Spin–orbit matrix elements of equivalent electrons through V^(11)

The spin–orbit matrix of an open shell separates into a factor that carries J and a reduced element that carries the many-electron structure. This tutorial derives both and applies them to the ⁷F–⁵D mixing of a model Eu³⁺ dopant.

1. Premises and conventions

The shell holds n electrons with the same orbital momentum l ≥ 1 and the same radial function. The operator is H = ζ Σᵢ sᵢ·lᵢ. Spins and orbital momenta are in units of ħ, and ζ > 0 is an energy. Terms |αSL⟩ are orthonormal and antisymmetric. S is coupled with L, in this order, to J. Phases follow Condon and Shortley, and coefficients of fractional parentage are real.

Write [x] = 2x+1, (a b c; α β γ) for a 3j symbol and {a b c; d e f} for a 6j symbol. The coupling coefficient is
⟨aα bβ|jm⟩ = (−1)^(a−b+m) √[j] (a b j; α β −m).

Reduced elements follow the Wigner–Eckart theorem in the form
⟨jm|T_q|j'm'⟩ = (−1)^(j−m) (j k j'; −m q m') (j‖T‖j'),
where k is the rank of T. For an angular momentum, the element with m = j and the value (j 1 j; −j 0 j) = √(j/((j+1)[j])) give (j‖j‖j) = √(j(j+1)[j]). Hence (½‖s‖½) = √(3/2) and (l‖l‖l) = Λ, with Λ = √(l(l+1)(2l+1)).

The recoupling steps use the contraction identity of 3j symbols, summed over δ, ε, φ:

(I) Σ (−1)^(d+e+f+δ+ε+φ) (a e f; α ε −φ)(d b f; −δ β φ)(d e c; δ −ε γ) = (a b c; α β γ) {a b c; d e f}.

An odd permutation of columns, or a reversal of all projections, multiplies a 3j symbol by (−1)^(a+b+c).

2. The operator V^(11)

Let u be the one-electron vector operator with (l‖u‖l) = 1. Inside the shell l_q = Λ u_q, because both sides are vector operators with equal reduced elements. Define

V_pq = Σᵢ s_p(i) u_q(i).

Since s·l = Σ_q (−1)^q s_q l_−q,

H = ζΛ Σ_q (−1)^q V_(q,−q).

V is a vector in spin space and a vector in orbital space. The Wigner–Eckart theorem, applied once in each space, defines its doubly reduced element R = (αSL‖V^(11)‖α'S'L').

3. The J-dependent factor

H is a scalar under joint rotations, so it is diagonal in J and M. Expand both coupled states in spin projections σ, σ' and orbital projections λ, λ'. The matrix element is ζΛR[J] times the sum of

(−1)^q (−1)^(S−σ+L−λ) (S 1 S'; −σ q σ')(L 1 L'; −λ −q λ')
× (−1)^(S−L+M) (S L J; σ λ −M) (−1)^(S'−L'+M) (S' L' J; σ' λ' −M).

First sum over σ', λ', q at fixed σ, λ. Identity (I) applies with a=S, b=L, c=J, d=L', e=S', f=1 and α=−σ, β=−λ, γ=M, δ=−λ', ε=σ', φ=−q. To reach its form:

• (S 1 S') becomes (S S' 1), with the factor (−1)^(S+S'+1).
• (L 1 L') becomes (L' L 1) by a cyclic permutation, with no factor.
• (S' L' J) is permuted once and reversed once, and the two factors cancel.

The collected exponent is q+3S+2S'−L'+M+1. Identity (I) absorbs L'+S'+1−λ'+σ'−q. With M = σ'+λ' the difference is 3S+S'−2L'+2q+2λ'. As L', q and λ' are integers and 4S is even, the remaining sign is (−1)^(S'−S).

The identity returns (S L J; −σ −λ M) = (−1)^(S+L+J) (S L J; σ λ −M). The last sum is then [J] Σ (S L J; σ λ −M)² = 1, by normalisation of the coupled state. Therefore

(II) ⟨αSLJ|H|α'S'L'J⟩ = ζ (−1)^(S'+L+J) {S L J; L' S' 1} √(l(l+1)(2l+1)) (αSL‖V^(11)‖α'S'L').

The triads (S S' 1) and (L L' 1) of the 6j symbol give the selection rules |S−S'| ≤ 1 and |L−L'| ≤ 1.

4. V^(11) from fractional parentage

Separate electron n from the other n−1:

|αSL⟩ = Σ_π c(αSL; π) |π, l; SL⟩, where the parent π = (α₁S₁L₁) is a term of lⁿ⁻¹.

Antisymmetry makes all n electrons contribute equally, so V^(11) can be replaced by n times the operator of electron n. That operator leaves the parent unchanged.

It remains to find the reduced element of a vector t that acts on the second partner of a coupled pair. Let the parent have momentum p and projection μ, the electron k and κ, and the pair j and m. Expanding both pair states gives the 3j symbols (p k j; μ κ −m), (k 1 k; −κ q κ') and (p k j'; μ κ' −m'). Identity (I) applies with a=j, b=1, c=j', d=k, e=p, f=k and α=−m, β=q, γ=m', δ=−κ', ε=μ, φ=−κ. The middle symbol needs one exchange of columns, with the factor (−1)^(2k+1). The last symbol needs one exchange and one reversal, which cancel.

The exponents collected, less those absorbed by (I), are p−k+m+1+2κ', which has the parity of p+k+m+1. Division by (−1)^(j−m) from the Wigner–Eckart theorem leaves (−1)^(p+k+j+1), because 2m and 2j have equal parity. Thus

(p k j‖t‖p k j') = (−1)^(p+k+j+1) √([j][j']) {j 1 j'; k p k} (k‖t‖k).

Use this once for spin, with k = ½, and once for orbit, with k = l. The two +1 terms in the exponents cancel:

(III) (αSL‖V^(11)‖α'S'L') = n √(3/2) √([S][L][S'][L']) Σ_π (−1)^(S₁+½+S+L₁+l+L) {S 1 S'; ½ S₁ ½} {L 1 L'; l L₁ l} c(αSL; π) c(α'S'L'; π).

5. Hund terms

Within one term, the Wigner–Eckart theorem makes V_pq proportional to S_p L_q, provided S and L are nonzero. The diagonal block of H is therefore A S·L, with energies

(A/2)[J(J+1) − L(L+1) − S(S+1)].

Take the term of largest S and, for that S, largest L. Its state with M_S = S and M_L = L is one determinant. The ladder parts of s·l change a spin-orbital and have no expectation value there, so ASL = ζ Σᵢ m_s(i) m_l(i).

For n < 2l+1 all spins are +½, and the sum is L/2. For n > 2l+1 the filled spin-up set has zero total m_l. The spin-down electrons carry all of L, and the sum is −L/2. Hence

A = +ζ/(2S) for n < 2l+1, and A = −ζ/(2S) for n > 2l+1, with L ≠ 0.

At n = 2l+1 this term has L = 0 and no such splitting.

6. The ⁷F and ⁵D terms of 4f⁶

Six f electrons with parallel spins leave one hole among seven orbitals, which gives ⁷F. Its parents have five parallel spins and two holes. An antisymmetric pair of f holes has odd L₁, so the parents are ⁶P, ⁶F and ⁶H, each occurring once.

Let a_m↑ remove an electron: it is √n times the overlap of electron n with that spin-orbital. Its elements between ⁷F and a parent, both with maximum spin projection, are √6 c times a coupling coefficient. Their squares, summed over all orbital projections, give 6·7·c². The ⁷F states span all arrangements of six spin-up electrons. The same sum therefore counts the two empty spin-up orbitals of each of the 2L₁+1 parent states, which gives 2(2L₁+1). Thus

c(⁷F; ⁶L₁) = √((2L₁+1)/21),

where the free phase of each parent makes c positive.

For ⁵D, add a spin-down electron to the parent with M_S = 5/2 and couple L₁ with l = 3 to L = 2. This gives one state D(L₁) for each of L₁ = 1, 3, 5. The three states are orthonormal, because the added electron is the sole spin-down one. They have M_S = 2, hence S = 2 or 3. The sole term with S = 3 is ⁷F, with L = 3, so they are ⁵D states.

Removing the spin-down electron returns the parent with amplitude 1 times the orbital coupling coefficient. The parentage expansion gives √6 · √(5/6) · c for this amplitude, where √(5/6) = ⟨5/2 5/2, ½ −½|2 2⟩. Hence c(D(L₁); ⁶L₁) = 1/√5, and the coefficients with the other sextet parents vanish.

Insert these values into (III), with ⁷F on the left. The spin symbol {3 1 2; ½ 5/2 ½} is 1/√18, and the sign is −1 for odd L₁:

(⁷F‖V^(11)‖D(L₁)) = −√35 √(2L₁+1) {3 1 2; 3 L₁ 3}.

The closed form of the orbital symbol is
{3 1 2; 3 L₁ 3}² = L₁(L₁+1)(6−L₁)(L₁+7)/(3·5·6·7·7·8),
with the sign (−1)^L₁. The reduced elements are therefore positive:

L₁ = 1: √(5/21) = 0.4880
L₁ = 3: √(5/2) = 1.581
L₁ = 5: √(55/14) = 1.982

Their squares add to 20/3. Let |B⟩ be the normalised combination of the D(L₁) with these elements as weights. Then (⁷F‖V^(11)‖B) = √(20/3). The two ⁵D combinations orthogonal to B have zero reduced element with ⁷F, so H does not couple them to ⁷F for any J.

Formula (II), with Λ² = 84 and the closed form of {3 3 J; 2 2 1}, gives for J = 0 to 4

(IV) ⟨⁷F_J|H|B_J⟩ = −2ζ √((J+6)(J+7)(5−J)(6−J)/(5·7·9)).

At J = 0 this is −4ζ. The overall sign belongs to the phase chosen for B. The diagonal element of ⁷F₀ follows from A = ζ/6 and is −2ζ.

7. Numerical illustration: a model Eu³⁺ dopant

The model keeps two J = 0 states, ⁷F₀ and B₀. It omits the crystal field and all coupling to other states. The assumed parameters are ζ = 0.16 eV and a separation Δ = 2.5 eV between the two diagonal energies, with diagonal spin–orbit terms included in Δ.

With the ⁷F₀ diagonal energy as zero, the matrix has diagonal elements 0 and Δ and off-diagonal element −4ζ = −0.640 eV. Its lower eigenvalue is

E₋ = Δ/2 − √(Δ²/4 + 16ζ²) = −0.154 eV.

The lower state is cos θ |⁷F₀⟩ + sin θ |B₀⟩, with tan 2θ = 8ζ/Δ. This gives θ = 13.6° and a ⁵D weight of sin²θ = 0.0549, or 5.49 %.

Diagonalising the two-state matrix gives the ⁵D weight sin²θ, which is plotted against ζ at fixed Δ = 2.5 eV. The weight starts from zero with zero slope and then rises ever more steeply up to the assumed ζ, marked by the vertical line, where it reaches 5.49 %.

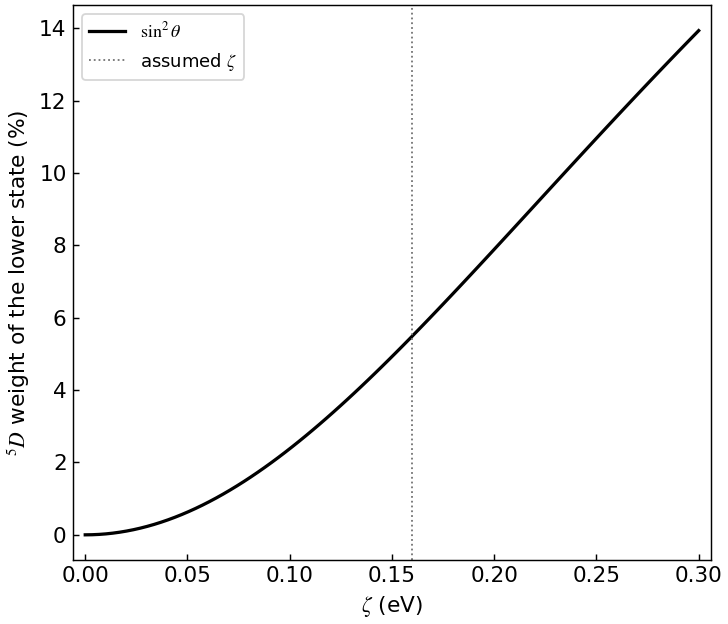

Spin–orbit coupling thus lowers the model's ground level by 154 meV through this mixing. The expectation value of S² falls from 12 in pure ⁷F₀ to 12 cos²θ + 6 sin²θ = 11.67.